A code prints $C_{12}-C_{44}$ for a model fcc crystal that represents no particular material. Its elastic constants may be second derivatives of the energy with respect to Lagrangian strain, or coefficients of Cauchy stress against strain. The two runs marked by black dots both gave a negative sign. The amplitude of $w$ sets the strength of the potential's quadrupole term, and $p$ is the pressure.

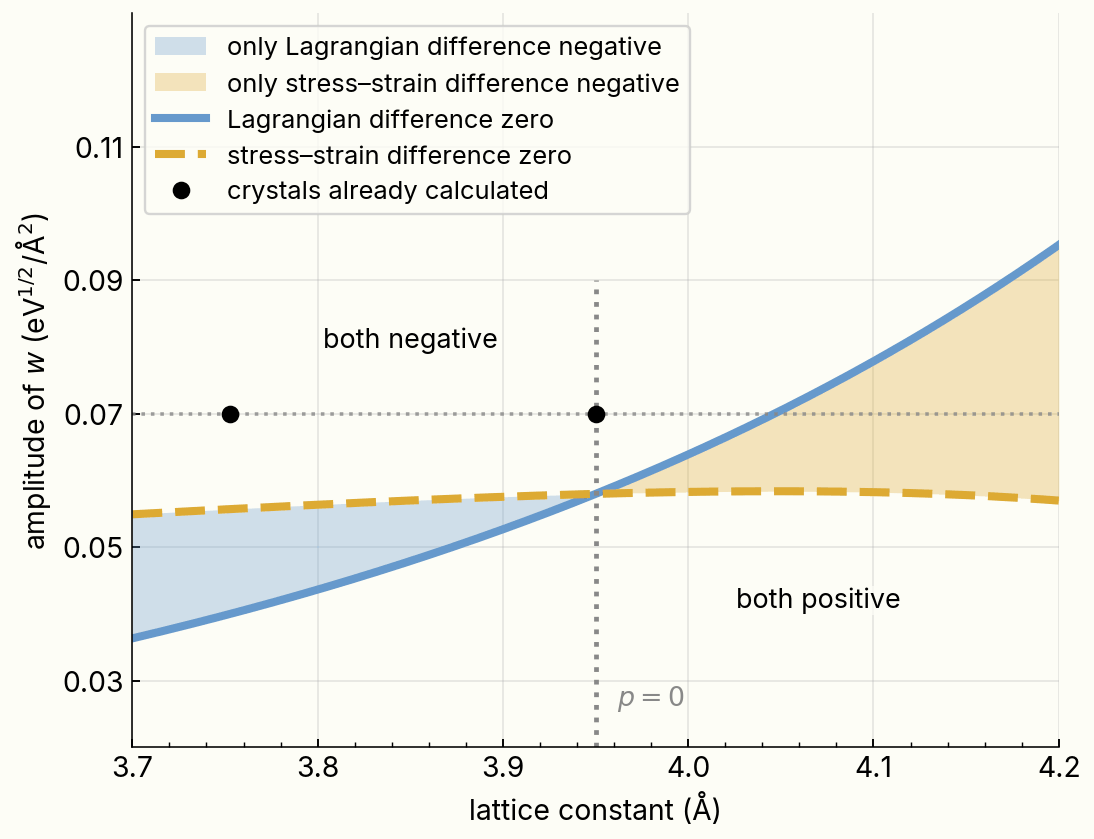

Which further run reveals the definition by its sign alone?

**A.** 3.85 Å, amplitude 0.07  
**B.** 3.95 Å, amplitude 0.05  
**C.** 4.10 Å, amplitude 0.07  
**D.** 4.10 Å, amplitude 0.05

**Answer: C.** This point lies between the two curves, in the yellow band. A negative result means stress–strain constants, a positive one Lagrangian constants. The stress–strain difference exceeds the Lagrangian one by $2p$, and in the stretched crystal $p<0$, so it is the lower of the two.

- **A** lies above both curves, so either definition gives a negative sign. Compression can decide the matter, but only at an amplitude inside the blue band.
- **B** changes the sign, but for both definitions together. At $p=0$ they coincide, so no amplitude on that vertical line can separate them.
- **D** has the useful tension, but lies below both curves: either definition gives a positive sign.